\section{Worked problem: the yield-strain bound on dissipation dilution at fixed frequency}

\subsection{Statement}

A nanobeam of constant thickness $h=20\,\mathrm{nm}$ is held under tension between two rigid supports at $x=0$ and $x=L$. It vibrates in the direction of its thickness at the frequency $f=\omega/2\pi=1\,\mathrm{MHz}$, with the displacement $u(x)\cos\omega t$. The length $L$, the width profile $w(x)$ and the order of the mode may be chosen freely. The beam is cut from a model silicon nitride film with four assumed parameters: Young's modulus $E=250\,\mathrm{GPa}$, density $\rho=3000\,\mathrm{kg\,m^{-3}}$, yield strain $\varepsilon_{\max}=0.02$ and intrinsic quality factor $Q_{\mathrm{int}}=1000$. All numerical results below are those of this model. Primes denote derivatives with respect to $x$, and the premises are as follows.

\begin{enumerate}
\item The beam is a homogeneous, linearly elastic Euler--Bernoulli beam of rectangular section. Sections stay plane and normal to the axis, the stress is uniaxial, and the inertia is that of the transverse motion. Changes of the dimensions and of the density under the static strain are left out. The width is positive and piecewise smooth.
\item The static stress $\sigma(x)$ is tensile, is uniform over each section, and nowhere exceeds $\sigma_{\max}=E\varepsilon_{\max}$.
\item The vibration is small, so that stored and dissipated energies are kept to second order in its amplitude.
\item A strain that oscillates as $\exp(i\omega t)$ meets the complex modulus $E(1+i/Q_{\mathrm{int}})$, where $Q_{\mathrm{int}}\gg1$ is independent of position, frequency and static strain. The loss is evaluated on the undamped mode shape. The static stress does not relax, and no energy passes to a gas or into the supports.
\item Each end is either clamped, $u=u'=0$, or hinged, $u=u''=0$.
\end{enumerate}

The dilution factor is defined as $D=Q/Q_{\mathrm{int}}$, where $Q$ is the quality factor of the mode.

\begin{enumerate}
\item[(a)] Express $D$ through the energies stored in the mode.
\item[(b)] Derive an upper bound on $D$ that holds for every width profile and every mode of frequency $f$, and evaluate it. For a target $Q_{\mathrm{t}}=1.0 \times 10^{9}$, find the least peak strain needed at the given frequency, and the highest frequency allowed by the yield strain.
\item[(c)] Find the beams that attain the bound, and their lengths.
\item[(d)] Find $D$ for a beam of constant width at the stress $\sigma_{\max}$ with both ends clamped, when the mode of frequency $f$ has the order $n=1$, $10$ or $100$. How long must such a beam be to reach half of the bound?
\item[(e)] A hinged beam has a central neck of width $w_1=400\,\mathrm{nm}$, stressed to $\sigma_{\max}$, between two outer sections that are $r=4$ times as wide. Each of the three sections is one local half wavelength long. Find $D$ in the thin-string approximation, and compare it with that of a uniform hinged beam of the same mean strain and frequency.
\end{enumerate}

\subsection{Solution}

\subsubsection*{(a) Stored energy and loss}

No axial force acts between the supports, so the static tension $T$ is the same in every section. With the area $A(x)=hw(x)$, and with $z$ the distance from the mid-plane, the stress and the bending stiffness are
\begin{equation}
\sigma(x)=\frac{T}{A(x)},\qquad
EI(x)=Ew(x)\int_{-h/2}^{h/2}z^2\,dz=\beta A(x),\qquad
\beta=\frac{Eh^2}{12}.
\label{eq:yb-section}
\end{equation}
The stress is largest where the beam is narrowest. Because the thickness is constant, the coefficient $\beta$, which has the unit of a force, does not depend on $x$. The data give
\begin{equation}
\beta=\frac{(2.50 \times 10^{11}\,\mathrm{Pa})(2.00 \times 10^{-8}\,\mathrm{m})^2}{12}=8.33 \times 10^{-6}\,\mathrm{N},
\qquad
\sigma_{\max}=5\,\mathrm{GPa}.
\end{equation}

The mode shape obeys the Euler--Bernoulli equation with tension,
\begin{equation}
(\beta A u'')''-Tu''=\rho A\omega^2u .
\label{eq:yb-motion}
\end{equation}
At a step in width, the displacement $u$, the slope $u'$, the bending moment $\beta Au''$ and the transverse force $Tu'-(\beta Au'')'$ are continuous. Multiply Eq.~\eqref{eq:yb-motion} by $u$ and integrate by parts. The boundary terms are products of displacement and force, or of slope and moment. They vanish at clamped and at hinged ends, and they cancel between the two sides of a step. What remains is
\begin{equation}
W=U_{\mathrm{t}}+U_{\mathrm{b}},
\label{eq:yb-balance}
\end{equation}
with
\begin{equation}
W=\frac{\rho\omega^2}{2}\int_0^L Au^2\,dx,\qquad
U_{\mathrm{t}}=\frac{T}{2}\int_0^L u'^2\,dx,\qquad
U_{\mathrm{b}}=\frac{\beta}{2}\int_0^L Au''^2\,dx .
\label{eq:yb-energies}
\end{equation}
Here $W$ is the peak kinetic energy, equal to the total energy of the mode. The term $U_{\mathrm{t}}$ is the peak work done against the static tension, and $U_{\mathrm{b}}$ is the peak bending energy.

By premise 4, a strain $\delta\cos\theta$ with $\theta=\omega t$ produces the stress $E\delta(\cos\theta-Q_{\mathrm{int}}^{-1}\sin\theta)$. The energy lost per cycle and unit volume is the integral of stress over strain,
\begin{equation}
\int_0^{2\pi}E\delta\left(\cos\theta-\frac{\sin\theta}{Q_{\mathrm{int}}}\right)(-\delta\sin\theta)\,d\theta
=\frac{\pi E\delta^2}{Q_{\mathrm{int}}}.
\label{eq:yb-cycle}
\end{equation}
The vibration strains the beam in two ways. Bending gives a fibre at height $z$ the strain amplitude $\delta=-zu''$, which is of first order in $u$. The slope lengthens the axis by up to $\frac12\int u'^2dx$, which is of second order. The work of the static tension on this elongation is $U_{\mathrm{t}}$, but the associated loss is quadratic in the elongation, hence of fourth order in $u$, and it drops out under premise 3. Integrating Eq.~\eqref{eq:yb-cycle} over the volume with $\delta=-zu''$ gives the loss per cycle $\Delta W=2\pi U_{\mathrm{b}}/Q_{\mathrm{int}}$. With the definition $Q=2\pi W/\Delta W$,
\begin{equation}
D=\frac{W}{U_{\mathrm{b}}}=1+\frac{U_{\mathrm{t}}}{U_{\mathrm{b}}}.
\label{eq:yb-dilution}
\end{equation}
The tension thus adds stored energy without adding loss at this order, and $D>1$ for every mode of a tensioned beam.

\subsubsection*{(b) The bound}

The slope is continuous and $u$ vanishes at both ends, so one integration by parts turns $\int u'^2dx$ into $-\int uu''dx$. Write the constant tension as $T=\sigma(x)A(x)$ under the integral. The stress limit and then the Cauchy--Schwarz inequality with the weight $A$ give
\begin{equation}
\begin{aligned}
2U_{\mathrm{t}}&=-\int_0^L\sigma A\,uu''\,dx
\le\sigma_{\max}\int_0^L A\,|u|\,|u''|\,dx\\
&\le\sigma_{\max}\left(\int_0^L Au^2\,dx\right)^{1/2}\left(\int_0^L Au''^2\,dx\right)^{1/2}.
\end{aligned}
\label{eq:yb-chain}
\end{equation}
By Eq.~\eqref{eq:yb-energies}, the last two integrals equal $2W/\rho\omega^2$ and $2U_{\mathrm{b}}/\beta$. The width profile is absorbed in these energies, and squaring leaves
\begin{equation}
U_{\mathrm{t}}^2\le D_0\,WU_{\mathrm{b}},\qquad
D_0=\frac{\sigma_{\max}^2}{\beta\rho\omega^2}
=\frac{12E\varepsilon_{\max}^2}{\rho h^2\omega^2}.
\label{eq:yb-D0}
\end{equation}
Insert $U_{\mathrm{t}}=(D-1)U_{\mathrm{b}}$ and $W=DU_{\mathrm{b}}$ from Eq.~\eqref{eq:yb-dilution} to obtain
\begin{equation}
\frac{(D-1)^2}{D}\le D_0 .
\label{eq:yb-implicit}
\end{equation}
The left side equals $D-2+1/D$ and increases with $D$ for $D>1$. Therefore $D$ cannot exceed the larger root of the corresponding equation:
\begin{equation}
D\le D_*=1+\frac{D_0}{2}+\sqrt{D_0+\frac{D_0^2}{4}} .
\label{eq:yb-bound}
\end{equation}
This root satisfies $D_*=D_0+2-1/D_*$, so it lies between $D_0+1$ and $D_0+2$. The thin-string limit is defined by $D_0\gg1$. In that limit the bound becomes
\begin{equation}
\frac{Q}{Q_{\mathrm{int}}}\le\frac{12E\varepsilon_{\max}^2}{\rho h^2\omega^2},
\label{eq:yb-thin}
\end{equation}
with a relative correction to the right side that is smaller than $2/D_0$. Neither form contains the length, the width profile or the mode order. Both hold under premises 1 to 5, for any combination of clamped and hinged ends.

With $\omega=6.28 \times 10^{6}\,\mathrm{s^{-1}}$, the data give
\begin{equation}
\begin{aligned}
D_0&=\frac{12\,(2.50 \times 10^{11}\,\mathrm{Pa})\,(0.02)^2}
{(3000\,\mathrm{kg\,m^{-3}})(2.00 \times 10^{-8}\,\mathrm{m})^2(6.28 \times 10^{6}\,\mathrm{s^{-1}})^2}\\
&=\frac{1.20 \times 10^{9}\,\mathrm{Pa}}{47.4\,\mathrm{Pa}}=2.53 \times 10^{7},
\end{aligned}
\end{equation}
where $1\,\mathrm{kg\,m^{-1}\,s^{-2}}=1\,\mathrm{Pa}$ has been used. Since $2/D_0=7.9 \times 10^{-8}$, the bounds $D_*$ and $D_0$ agree to the figures shown. No mode of the model beam at $1\,\mathrm{MHz}$ has a quality factor above
\begin{equation}
Q_{\max}=Q_{\mathrm{int}}D_*=2.53 \times 10^{10}.
\end{equation}

The target requires the dilution $D_{\mathrm{t}}=Q_{\mathrm{t}}/Q_{\mathrm{int}}=1.00 \times 10^{6}$. The derivation of Eq.~\eqref{eq:yb-implicit} holds equally with $\varepsilon_{\max}$ replaced by the largest static strain $\varepsilon_{\mathrm{p}}$ actually present in the beam. Solved for the strain, it reads
\begin{equation}
\varepsilon_{\mathrm{p}}\ge h\omega\sqrt{\frac{\rho}{12E}}\;\frac{D_{\mathrm{t}}-1}{\sqrt{D_{\mathrm{t}}}}
=0.00397,
\label{eq:yb-strain}
\end{equation}
which corresponds to a peak stress of at least $0.993\,\mathrm{GPa}$. Setting $\varepsilon_{\mathrm{p}}=\varepsilon_{\max}$ and solving for the frequency instead, with $\sqrt{12E/\rho}=3.16 \times 10^{4}\,\mathrm{m\,s^{-1}}$, gives
\begin{equation}
f\le\frac{\varepsilon_{\max}}{2\pi h}\sqrt{\frac{12E}{\rho}}\;\frac{\sqrt{D_{\mathrm{t}}}}{D_{\mathrm{t}}-1}
=5.03\,\mathrm{MHz}.
\end{equation}
Above this frequency no width profile of the given thickness meets the target within the yield strain.

\subsubsection*{(c) The beams that attain the bound}

Equality in Eq.~\eqref{eq:yb-bound} requires equality in both steps of Eq.~\eqref{eq:yb-chain}. The second step requires $|u''|$ to be proportional to $|u|$. The first requires $uu''\le0$, and $\sigma=\sigma_{\max}$ wherever $uu''\ne0$. Together they give $u''=-k^2u$ with a constant $k$. Since $u$ and $u'$ are continuous and $u$ vanishes at the ends, the mode is, up to its amplitude,
\begin{equation}
u=\sin kx,\qquad kL=n\pi,\qquad n=1,2,\dots
\label{eq:yb-sine}
\end{equation}
The zeros of this function are isolated. The stress must therefore equal $\sigma_{\max}$ along the whole beam, and by Eq.~\eqref{eq:yb-section} the width must be constant. At the ends the sine has zero curvature and a nonzero slope, so both ends must be hinged. A string whose mode stays sinusoidal up to the supports, with no added curvature there, is what is meant here by an ideally soft-clamped string.

These conditions are also sufficient. For constant width, Eq.~\eqref{eq:yb-sine} solves Eq.~\eqref{eq:yb-motion}, and Eq.~\eqref{eq:yb-dilution} can be evaluated directly:
\begin{equation}
\rho\omega^2=\sigma_{\max}k^2+\beta k^4,\qquad
D=1+\frac{\sigma_{\max}}{\beta k^2}.
\label{eq:yb-dispersion}
\end{equation}
These relations can be written as $\sigma_{\max}=\beta k^2(D-1)$ and $\rho\omega^2=\beta k^4D$. Inserting them in the definition of $D_0$ gives $D_0=(D-1)^2/D$, so that $D=D_*$. The wavenumber follows from the same relations:
\begin{equation}
k=\sqrt{\frac{\sigma_{\max}}{\beta(D_*-1)}}
=\sqrt{\frac{5.00 \times 10^{9}\,\mathrm{Pa}}{(8.33 \times 10^{-6}\,\mathrm{N})(2.53 \times 10^{7})}}
=4870\,\mathrm{m^{-1}}.
\end{equation}
The bound is attained by every uniform hinged beam at the yield strain whose length is a whole multiple of $\pi/k=0.645\,\mathrm{mm}$, whatever its width.

Equation~\eqref{eq:yb-dispersion} also accounts for the square of the strain in Eq.~\eqref{eq:yb-thin}. For $D_0\gg1$ it reduces to $D\simeq\sigma_{\max}/\beta k^2$ and $k^2\simeq\rho\omega^2/\sigma_{\max}$. One factor of the stress comes from the energy stored against the tension at a given wavelength. The other comes from the longer wavelength, and hence smaller curvature, that a higher stress gives at a fixed frequency.

\subsubsection*{(d) Clamped ends}

For constant width and $\sigma=\sigma_{\max}$, Eq.~\eqref{eq:yb-motion} has sinusoidal solutions with the wavenumber $k$ of part (c), and exponential solutions $\exp(\pm\kappa x)$ with $\beta\kappa^4-\sigma_{\max}\kappa^2=\rho\omega^2$. Comparison with Eq.~\eqref{eq:yb-dispersion} gives
\begin{equation}
\kappa^2=k^2+\frac{\sigma_{\max}}{\beta}=D_*k^2,\qquad
\rho\omega^2=\beta k^2\kappa^2 .
\label{eq:yb-kappa}
\end{equation}
The decay length is $1/\kappa=40.8\,\mathrm{nm}$. We take $\kappa L\gg1$ and drop terms that carry the factor $\exp(-\kappa L/2)$; the shortest beam considered below has $\kappa L/2=7910$. In the half $0\le x\le L/2$ the mode is then
\begin{equation}
u=\sin(kx-\varphi)+\sin\varphi\,\exp(-\kappa x),\qquad
\tan\varphi=\frac{k}{\kappa}=\frac{1}{\sqrt{D_*}},
\label{eq:yb-clampedmode}
\end{equation}
with $0<\varphi<\pi/2$. The coefficient of the exponential makes $u(0)=0$, and the choice of $\varphi$ makes $u'(0)=0$. The modes are even or odd about the midpoint, where the sine must have an extremum or a zero. Hence
\begin{equation}
kL=n\pi+2\varphi,\qquad n=1,2,\dots
\label{eq:yb-length}
\end{equation}

The integrals of $u^2$ and $u''^2$ contain the same cross term, and it vanishes:
\begin{equation}
\int_0^\infty\sin(kx-\varphi)\exp(-\kappa x)\,dx
=\frac{k\cos\varphi-\kappa\sin\varphi}{k^2+\kappa^2}=0 .
\end{equation}
Summed over both halves of the beam, the squared sine integrates to $L/2-\kappa/(k^2+\kappa^2)$, and the squared exponential term to $k^2/[\kappa(k^2+\kappa^2)]$. These two contributions add directly in $\int u^2dx$, and with the weights $k^4$ and $\kappa^4$ in $\int u''^2dx$. With the abbreviation
\begin{equation}
C=\frac{\kappa^2-k^2}{\kappa^2+k^2}=\frac{D_*-1}{D_*+1},
\end{equation}
the results are
\begin{equation}
\int_0^L u^2\,dx=\frac{L}{2}-\frac{C}{\kappa},\qquad
\int_0^L u''^2\,dx=\frac{k^4L}{2}+k^2\kappa C .
\label{eq:yb-integrals}
\end{equation}
The term $k^2\kappa C$ does not grow with the length and is the curvature contribution added by the two clamps. Equations~\eqref{eq:yb-energies}, \eqref{eq:yb-dilution} and \eqref{eq:yb-kappa} now give
\begin{equation}
D_{\mathrm{cl}}=D_*\,\frac{\kappa L-2C}{\kappa L+2D_*C}.
\label{eq:yb-clamped}
\end{equation}
This is smaller than $D_*$ at every length, increases with $L$, and tends to $D_*$ as $L\to\infty$. For $D_0\gg1$ one has $C\simeq1$ and $\kappa L\simeq n\pi\sqrt{D_0}$, so that
\begin{equation}
D_{\mathrm{cl}}\simeq\frac{D_0}{1+2\sqrt{D_0}/(n\pi)} .
\label{eq:yb-clampedthin}
\end{equation}
Modes with $n\ll\sqrt{D_0}$ therefore have $D_{\mathrm{cl}}\simeq n\pi\sqrt{D_0}/2$, which is linear in the strain at fixed frequency and mode order. Equations~\eqref{eq:yb-length} and \eqref{eq:yb-clamped} give the following values at $1\,\mathrm{MHz}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & $L$ (mm) & $D_{\mathrm{cl}}$ & $Q$ & $D_{\mathrm{cl}}/D_*$\\
\hline
$1$ & $0.646$ & $7900$ & $7.90 \times 10^{6}$ & $3.12 \times 10^{-4}$\\
$10$ & $6.46$ & $7.88 \times 10^{4}$ & $7.88 \times 10^{7}$ & $0.00311$\\
$100$ & $64.5$ & $7.67 \times 10^{5}$ & $7.67 \times 10^{8}$ & $0.0303$\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:yb-clamped}, the condition $D_{\mathrm{cl}}\ge D_*/2$ is equivalent to
\begin{equation}
L\ge\frac{2C(D_*+2)}{\kappa}
=(5.07 \times 10^{7})(4.08 \times 10^{-8}\,\mathrm{m})=2.07\,\mathrm{m},
\end{equation}
a length that holds about $3200$ half wavelengths. The three beams of the table are all shorter than this, and in each of them the clamp term of Eq.~\eqref{eq:yb-integrals} supplies most of the loss.

Equation~\eqref{eq:yb-clamped} describes how a clamped beam approaches the bound, and the figure plots it against the length at $f=1\,\mathrm{MHz}$ and $\sigma=\sigma_{\max}$, as a continuous curve through the discrete lengths allowed by Eq.~\eqref{eq:yb-length}. The three beams of the table lie close to the line $\kappa L/2$, the limit in which the clamps dominate the loss. The curve reaches half of the bound at $L=2.07\,\mathrm{m}$ and then levels off towards $D_*=2.53 \times 10^{7}$, which a uniform hinged beam attains with a length of only $0.645\,\mathrm{mm}$.

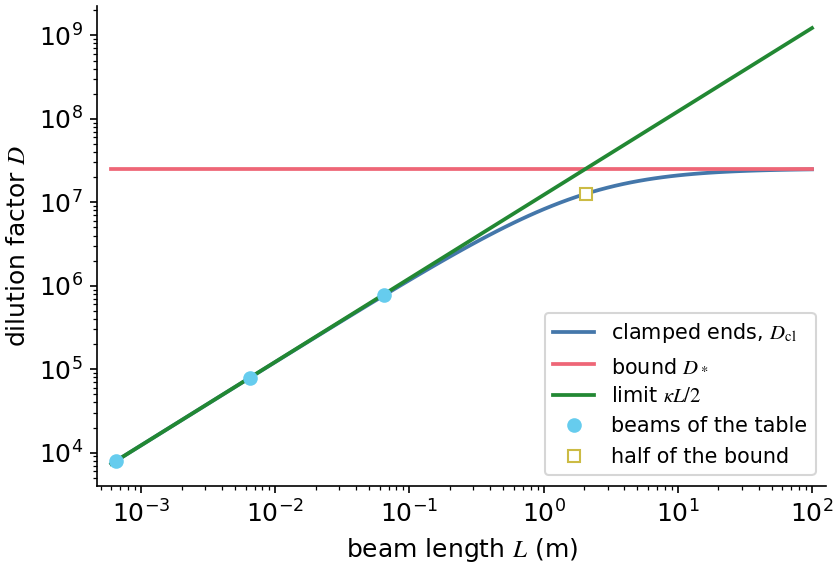

\subsubsection*{(e) A beam with a neck}

In the thin-string approximation the mode shape of a hinged beam is taken from Eq.~\eqref{eq:yb-motion} without its bending term, and $U_{\mathrm{b}}$ is evaluated on that shape. The curvature is then fixed by the local stress,
\begin{equation}
u''=-\frac{\rho\omega^2}{\sigma(x)}\,u .
\label{eq:yb-string}
\end{equation}
Inserting this in Eqs.~\eqref{eq:yb-energies} and \eqref{eq:yb-dilution} yields
\begin{equation}
\frac{D_0}{D}=\frac{\int_0^L(\sigma_{\max}/\sigma)^2Au^2\,dx}{\int_0^L Au^2\,dx}.
\label{eq:yb-average}
\end{equation}
The right side is the mean of $(\sigma_{\max}/\sigma)^2$ weighted with the kinetic energy of the mode. It is at least $1$, which recovers Eq.~\eqref{eq:yb-thin}. In a beam with two widths, the stress is $\sigma_{\max}$ in the narrow parts and $\sigma_{\max}/r$ in the wide parts. If the wide parts hold the fraction $p$ of the kinetic energy, Eq.~\eqref{eq:yb-average} becomes
\begin{equation}
D=\frac{D_0}{1+p\,(r^2-1)} .
\label{eq:yb-twowidth}
\end{equation}

For the given beam the tension is
\begin{equation}
T=\sigma_{\max}w_1h=(5.00 \times 10^{9}\,\mathrm{Pa})(4.00 \times 10^{-7}\,\mathrm{m})(2.00 \times 10^{-8}\,\mathrm{m})=4.00 \times 10^{-5}\,\mathrm{N},
\end{equation}
and the outer sections carry the stress $1.25\,\mathrm{GPa}$. By Eq.~\eqref{eq:yb-string} the wavenumber is $k_1=\omega\sqrt{\rho/\sigma_{\max}}$ in the neck and $k_2=\sqrt{r}\,k_1$ outside it. The neck has the length $L_1=\pi/k_1=0.645\,\mathrm{mm}$, each outer section has $L_2=\pi/k_2=0.323\,\mathrm{mm}$, and the total is $L=L_1+2L_2=1.29\,\mathrm{mm}$.

The mode consists of three half sine waves with nodes at the two steps. The transverse force of the string, $Tu'$, is continuous, so the slope has the same magnitude $s$ at all nodes, and the amplitude in section $j$ is $s/k_j$. Using $\rho A_j\omega^2=Tk_j^2$, the peak kinetic energy of that section is
\begin{equation}
W_j=\frac{\rho A_j\omega^2}{2}\,\frac{s^2}{k_j^2}\,\frac{L_j}{2}=\frac{Ts^2L_j}{4}.
\end{equation}
The energy is thus shared in proportion to length, and $p=2L_2/L=2/(2+\sqrt{r})=0.50$. Equation~\eqref{eq:yb-twowidth} gives
\begin{equation}
D=\frac{2.53 \times 10^{7}}{8.50}=2.98 \times 10^{6},\qquad Q=2.98 \times 10^{9}.
\end{equation}

The mean static strain of this beam is its total elongation divided by its length,
\begin{equation}
\bar\varepsilon=\varepsilon_{\max}\,\frac{L_1+2L_2/r}{L}=0.0125.
\end{equation}
Take a uniform hinged beam at this strain, with its length chosen to put a mode at the same frequency. By part (c), with $\bar\varepsilon$ in place of $\varepsilon_{\max}$, its dilution in the thin-string limit is $D_0(\bar\varepsilon/\varepsilon_{\max})^2=9.89 \times 10^{6}$. This is $3.32$ times that of the beam with the neck, although the neck stands at the yield strain. To approach the bound, a beam of varying width must also confine the energy of its mode to the highly stressed part. By Eq.~\eqref{eq:yb-twowidth}, reaching half of $D_0$ with the width ratio $r=4$ requires $p\le1/(r^2-1)$, so that at most $6.67\,\%$ of the kinetic energy may lie in the wide sections.